\section*{Period doubling in a quadratic return map}

\textbf{Student.} The three-variable autocatalator is a set of differential equations. Where does a map with one variable come from?

\textbf{Lecturer.} From the successive maxima of one concentration, together with a premise. The scheme of Peng, Scott and Showalter has the steps P $\to$ A, P + C $\to$ A + C, A $\to$ B, A + 2B $\to$ 3B, B $\to$ C and C $\to$ D. Give them the rate constants $k_0,k_c,k_u,k_1,k_2,k_3$ in that order, and hold the concentration $p$ of P constant. With mass-action rates, the concentrations $a,b,c$ of A, B and C obey
\begin{equation}
\begin{array}{l}
\dot a=k_0p+k_cpc-k_ua-k_1ab^2,\\
\dot b=k_ua+k_1ab^2-k_2b,\\
\dot c=k_2b-k_3c .
\end{array}
\label{rates}
\end{equation}
The autocatalytic step uses two B and returns three, so its net yield is one B for each A consumed.

\textbf{Student.} A state has three coordinates. Knowing the height of one maximum of $b$ does not fix the next.

\textbf{Lecturer.} At a maximum $\dot b=0$, which removes one coordinate and leaves two. My first premise removes another: after transients, the states at the maxima lie on a curve on which the height of the maximum labels each point. Let $z_n$ be the height of the $n$th maximum, in units of a fixed concentration. The state at one maximum determines the later motion, so there is a function $F$ with
\begin{equation}
z_{n+1}=F(z_n).
\label{return}
\end{equation}
My second premise is that $F$ is quadratic in $z$, with coefficients that depend on $p$. Neither premise is derived from (\ref{rates}), so what follows holds for a model that satisfies both.

\textbf{Student.} A quadratic has three coefficients. Do we have to follow all three?

\textbf{Lecturer.} One is enough. Suppose $F$ has a fixed point $z^*=F(z^*)$, so that a maximum of height $z^*$ is followed by maxima of the same height. Write $z_n=z^*+e_n$, call the slope there $F'(z^*)=-(1+\mu)$, and let $\kappa=F''/2\neq0$. Since $F$ is quadratic, its Taylor series stops:
\begin{equation}
e_{n+1}=-(1+\mu)e_n+\kappa e_n^2 .
\end{equation}
Multiply by $\kappa$ and set $y_n=\kappa e_n$:
\begin{equation}
y_{n+1}=f(y_n),\qquad f(y)=-(1+\mu)y+y^2 .
\label{normal}
\end{equation}
The parameter $\mu$ alone decides the dynamics; $z^*$ and $\kappa$ set the origin and the scale of the heights.

\textbf{Student.} The textbook map is $x_{n+1}=rx_n(1-x_n)$. Is this a different one?

\textbf{Lecturer.} It is the same map in another coordinate. For $r>1$ its nonzero fixed point is $x^*=1-1/r$. Insert $x=x^*+e$:
\begin{equation}
e_{n+1}=(2-r)e_n-re_n^2 .
\end{equation}
Comparison gives $\kappa=-r$ and $-(1+\mu)=2-r$, hence
\begin{equation}
r=3+\mu .
\label{rmu}
\end{equation}

\textbf{Student.} Then where does the fixed point lose stability?

\textbf{Lecturer.} A small deviation is multiplied by $-(1+\mu)$ at each step. It decays if $|1+\mu|<1$, that is, for $-2<\mu<0$. At $\mu=0$ the multiplier passes through $-1$: the deviation changes sign at each step and no longer decays to linear order. This is the flip, and by (\ref{rmu}) it lies at $r=3$.

\textbf{Student.} Losing stability does not prove that the maxima start to alternate between two heights.

\textbf{Lecturer.} Correct, so we construct the alternating orbit. We need $P\neq Q$ with $f(P)=Q$ and $f(Q)=P$. Subtract the second equation from the first and divide by $P-Q$:
\begin{equation}
-1=-(1+\mu)+P+Q\quad\Rightarrow\quad P+Q=\mu .
\end{equation}
Now add the two equations, using $P^2+Q^2=\mu^2-2PQ$:
\begin{equation}
\mu=-(1+\mu)\mu+\mu^2-2PQ\quad\Rightarrow\quad PQ=-\mu .
\end{equation}
Sum and product fix the pair as the roots of a quadratic equation:
\begin{equation}
P=\frac{\mu+s}{2},\qquad Q=\frac{\mu-s}{2},\qquad s=\sqrt{\mu^2+4\mu}.
\label{cycle}
\end{equation}
For $\mu>0$ they are real and distinct. As $\mu\to0^+$ both tend to $y=0$, so the 2-cycle grows out of the fixed point at the flip.

\textbf{Student.} Is it stable?

\textbf{Lecturer.} Over one round of the cycle a small deviation is multiplied by the product of the two slopes. From $f'(y)=2y-1-\mu$ we get
\begin{equation}
f'(P)=s-1,\qquad f'(Q)=-s-1,\qquad f'(P)f'(Q)=1-s^2 .
\label{slopes}
\end{equation}
The cycle attracts for $-1<1-s^2<1$, or $0<s^2<2$. It flips in turn at $s^2=2$, where $\mu^2+4\mu=2$. The positive root and (\ref{rmu}) give
\begin{equation}
\mu_2=\sqrt6-2,\qquad r_2=1+\sqrt6 .
\label{second}
\end{equation}
Its value is $r_2=3.4495$.

\textbf{Student.} To find the next flip I would need the 4-cycle, then the 8-cycle. The degree of the iterated polynomial is squared each time.

\textbf{Lecturer.} Instead, treat the 2-cycle as a fixed point of $f(f(y))$ and ask whether this second iterate looks like $f$ again. Put $y=P+\eta$. The first application gives $Q+\zeta$ with
\begin{equation}
\zeta=(s-1)\eta+\eta^2,
\end{equation}
and the second gives $P+\eta'$ with $\eta'=-(s+1)\zeta+\zeta^2$. Insert $\zeta$ and collect powers. The linear coefficient is $-(s+1)(s-1)=1-s^2$. The quadratic one is $-(s+1)+(s-1)^2=s^2-3s$. So
\begin{equation}
\eta'=(1-s^2)\eta+C\eta^2+2(s-1)\eta^3+\eta^4,\qquad C=s^2-3s .
\label{quartic}
\end{equation}

\textbf{Student.} Why expand around $P$? The point $Q$ belongs to the same cycle and has the same multiplier.

\textbf{Lecturer.} The multiplier is shared, but the quadratic coefficient is not. Expanding around $Q$ replaces $s$ by $-s$ and gives $s^2+3s$. The choice follows from the length we want to scale. The constant $\alpha$ is defined by distances from the extremum of $f$, at $y_c=(1+\mu)/2$. Since $|f'(y)|=2|y-y_c|$ and $|s-1|<s+1$ for $s>0$, the point $P$ is the one nearer the extremum.

\textbf{Student.} Equation (\ref{quartic}) is a quartic. It is not the map we started with.

\textbf{Lecturer.} Here comes the approximation, the third premise: drop the cubic and quartic terms. Multiply what remains by $C$ and put $w=C\eta$:
\begin{equation}
w'=(1-s^2)w+w^2 .
\end{equation}
This has the form (\ref{normal}) with a new parameter $\tilde\mu$, where $-(1+\tilde\mu)=1-s^2$. Therefore
\begin{equation}
\tilde\mu=R(\mu)=\mu^2+4\mu-2 .
\label{renorm}
\end{equation}
Two steps of the map at $\mu$ act near $P$ like one step at $R(\mu)$, with lengths enlarged by $|C|$.

\textbf{Student.} Can you check that against something already derived?

\textbf{Lecturer.} A flip of the 2-cycle at $\mu$ must be a flip of the fixed point at $\tilde\mu=0$. Setting $R(\mu)=0$ returns $\mu_2=\sqrt6-2$, as in (\ref{second}). Truncation does not alter this value, because it leaves the linear coefficient untouched. From the next flip on, the dropped terms matter, and the results are estimates.

\textbf{Student.} Then let us have the whole sequence.

\textbf{Lecturer.} Let $\mu_1=0$ be the first flip and $\mu_k$ the $k$th. Within the truncation $R(\mu_{k+1})=\mu_k$. We follow the 2-cycle that is born at $\mu=0$ and exists for $\mu>0$, so we take the upper root:
\begin{equation}
\mu_{k+1}=G(\mu_k),\qquad G(\mu)=-2+\sqrt{6+\mu}.
\label{inverse}
\end{equation}
A value with $G(\mu)=\mu$ satisfies $\mu^2+3\mu-2=0$, whose positive root is
\begin{equation}
\mu^*=\frac{\sqrt{17}-3}{2}.
\label{star}
\end{equation}

\textbf{Student.} A fixed point of $G$ exists, but do the $\mu_k$ go there?

\textbf{Lecturer.} They do. $G$ is increasing and $\mu_2>\mu_1$, so by induction the sequence increases. If $\mu_k<\mu^*$, then $\mu_{k+1}=G(\mu_k)<G(\mu^*)=\mu^*$, so it is bounded. A bounded increasing sequence converges, and because $G$ is continuous the limit solves $G(\mu)=\mu$. The limit is nonnegative, so it is $\mu^*$.

For the rate, the mean value theorem gives $\mu_{k+1}-\mu_k=G'(\xi_k)(\mu_k-\mu_{k-1})$ with $\xi_k$ between $\mu_{k-1}$ and $\mu_k$. As $\xi_k\to\mu^*$,
\begin{equation}
\delta_{\rm q}=\lim_{k\to\infty}\frac{\mu_k-\mu_{k-1}}{\mu_{k+1}-\mu_k}
=\frac{1}{G'(\mu^*)}=R'(\mu^*)=2\mu^*+4=1+\sqrt{17}.
\label{delta}
\end{equation}
The subscript q marks the quadratic truncation. The numbers are $\mu^*=0.5616$ and $\delta_{\rm q}=5.12$.

\textbf{Student.} And $\alpha$? You spoke of distances, but distances at which parameter?

\textbf{Lecturer.} Take the parameter $m_k$ at which $y_c$ itself belongs to the $2^k$-cycle. There $f'(y_c)=0$ makes the multiplier vanish, and the cycle is called superstable. Let $d_k$ be the signed distance from $y_c$ to the cycle point half a period later. Then $\alpha=\lim d_k/d_{k+1}$ for the full map.

In the truncation, a superstable cycle at $m_{k+1}$ is a superstable cycle of half the length in the variable $w$, at parameter $m_k$. Its distance in $w$ is $d_k$. Since $w=C\eta$, the distance in $y$ is $d_{k+1}=d_k/C(m_{k+1})$.

\textbf{Student.} But those parameters are not your flip values.

\textbf{Lecturer.} They obey the same recursion $m_{k+1}=G(m_k)$ from another start. The fixed point is superstable when $-(1+\mu)=0$, so $m_0=-1$. Then $m_1=G(-1)=\sqrt5-2>m_0$, and the argument for increase and boundedness applies again: $m_k\to\mu^*$. At that limit $R(\mu^*)=\mu^*$ means $s^2=\mu^*+2=(1+\sqrt{17})/2$, so
\begin{equation}
\alpha_{\rm q}=C(\mu^*)=\frac{1+\sqrt{17}}{2}-3\sqrt{\frac{1+\sqrt{17}}{2}} .
\label{alpha}
\end{equation}
This is $\alpha_{\rm q}=-2.24$. The sign is negative because $0<s<3$: each renormalisation reverses left and right as well as changing the scale.

\textbf{Student.} I still distrust the dropped terms. How large are they?

\textbf{Lecturer.} Put $\eta=w/C$ into (\ref{quartic}) and multiply by $C$. The quadratic coefficient becomes 1, the cubic one $2(s-1)/C^2$ and the quartic one $1/C^3$. At $\mu^*$ the last two are $0.239$ and $-0.0890$. They are smaller than 1, but they are not zero.

The scaled deviation $w'$ after two steps of the map is plotted against the initial deviation $w=C\eta$, with all terms and in the quadratic truncation, at fixed $\mu=\mu^*=0.5616$. The two curves touch at $w=0$, where they have the same slope, and separate on both sides. With all terms kept, the minimum is shallower and lies at a smaller $w$.

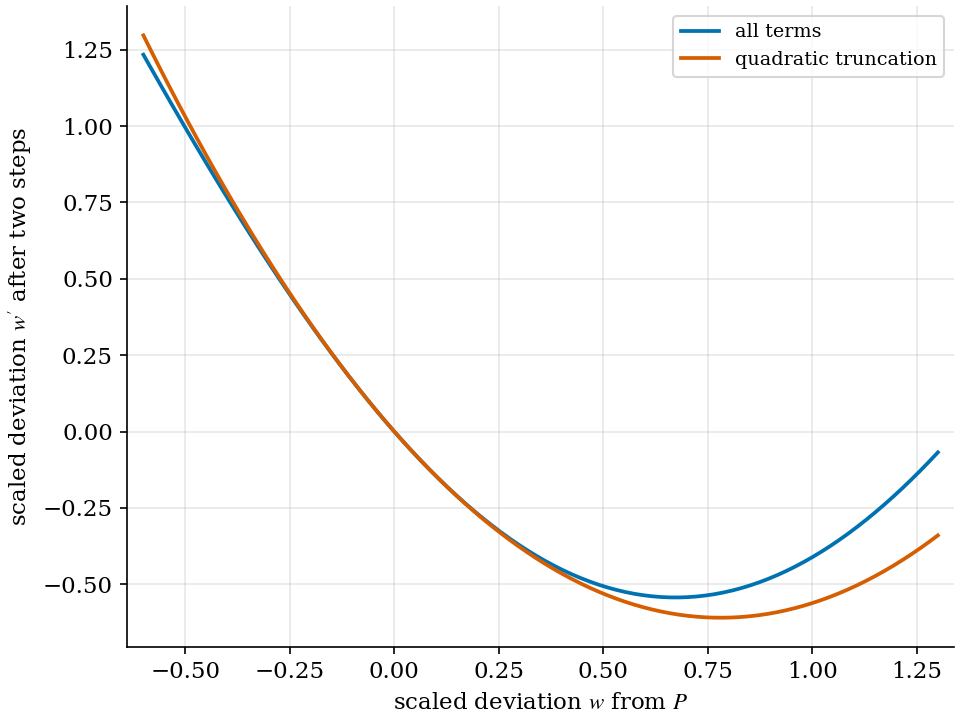

\textbf{Student.} Coefficients do not tell me the error in $\delta$. Compare with the map itself.

\textbf{Lecturer.} Shift the origin to the extremum with $u=y-y_c$. Then (\ref{normal}) becomes
\begin{equation}
u_{n+1}=u_n^2+g,\qquad g=-\frac{(1+\mu)(3+\mu)}{4},\qquad \mu=-2+\sqrt{1-4g}.
\label{centred}
\end{equation}
Start at the extremum, $u_0=0$. A superstable $2^k$-cycle requires $u_{2^k}=0$, and its distance is $d_k=u_{2^{k-1}}$. Solving numerically along the doubling sequence, without dropping any term, gives $m_2=0.49856$, $m_3=0.55464$ and $m_4=0.56667$ for the cycles of length 4, 8 and 16. Their ratios are
\begin{equation}
\frac{m_3-m_2}{m_4-m_3}=4.66,\qquad \frac{d_3}{d_4}=-2.50.
\label{full}
\end{equation}

\textbf{Student.} Those are ratios at finite length, not the Feigenbaum constants.

\textbf{Lecturer.} Yes. The constants $\delta$ and $\alpha$ are the limits of these two ratios as the cycles lengthen. Against the finite values in (\ref{full}), $\delta_{\rm q}$ is high by 9.9 per cent, and $|\alpha_{\rm q}|$ is low by 10 per cent.

\textbf{Student.} Now return to the autocatalator. What would I do with a set of peak heights?

\textbf{Lecturer.} Let the control parameter be $\Lambda=p/p_{\rm ref}$, with $p_{\rm ref}$ a fixed concentration. Take made-up readings: equal maxima give way to two alternating heights at $\Lambda_1=1.00$, and the two heights split into four at $\Lambda_2=1.08$. As a further model premise, let $\mu$ vary linearly with $\Lambda$. The first reading is $\mu=0$ and the second is $\mu_2$, so
\begin{equation}
\Lambda=\Lambda_1+(\Lambda_2-\Lambda_1)\frac{\mu}{\sqrt6-2}.
\label{feed}
\end{equation}
The next flip follows from (\ref{inverse}):
\begin{equation}
\mu_3=-2+\sqrt{4+\sqrt6}=0.5396,\qquad \Lambda_3=1.0960.
\end{equation}
The truncated cascade accumulates at $\mu^*$, which corresponds to
\begin{equation}
\Lambda_\infty=1.0999.
\end{equation}

\textbf{Student.} Does the full quadratic map also finish its doublings there?

\textbf{Lecturer.} No. Its superstable 16-cycle sits at $m_4>\mu^*$, or $\Lambda=1.1009$, and a superstable cycle attracts. The truncation therefore places the end of the cascade too early.

\textbf{Student.} And the heights of the maxima?

\textbf{Lecturer.} They need a scale. Assume $z^*=60$ and $\kappa=-0.05$, both constant over this range of $\Lambda$. At $\Lambda_2$ we have $s=\sqrt2$, and $z=z^*+y/\kappa$ turns (\ref{cycle}) into alternating maxima of height 41.4 and 69.6. Their separation is $\sqrt2/|\kappa|=28.3$.

At $\Lambda_3$ the renormalised parameter is $\mu_2$, so the pair of heights near the extremum is separated by $\sqrt2$ in $w$. There $s^2=\mu_2+2=\sqrt6$ and $C=\sqrt6-3\cdot6^{1/4}=-2.25$. The truncated estimate of that separation is
\begin{equation}
\Delta z=\frac{\sqrt2}{|C|\,|\kappa|}=12.6.
\end{equation}
Between the second and the third flip the splitting near the extremum thus shrinks by the factor $|C|=2.25$, close to $|\alpha_{\rm q}|=2.24$, while the interval of $\Lambda$ between flips shrinks from 0.0800 to 0.0160, a factor of 4.99.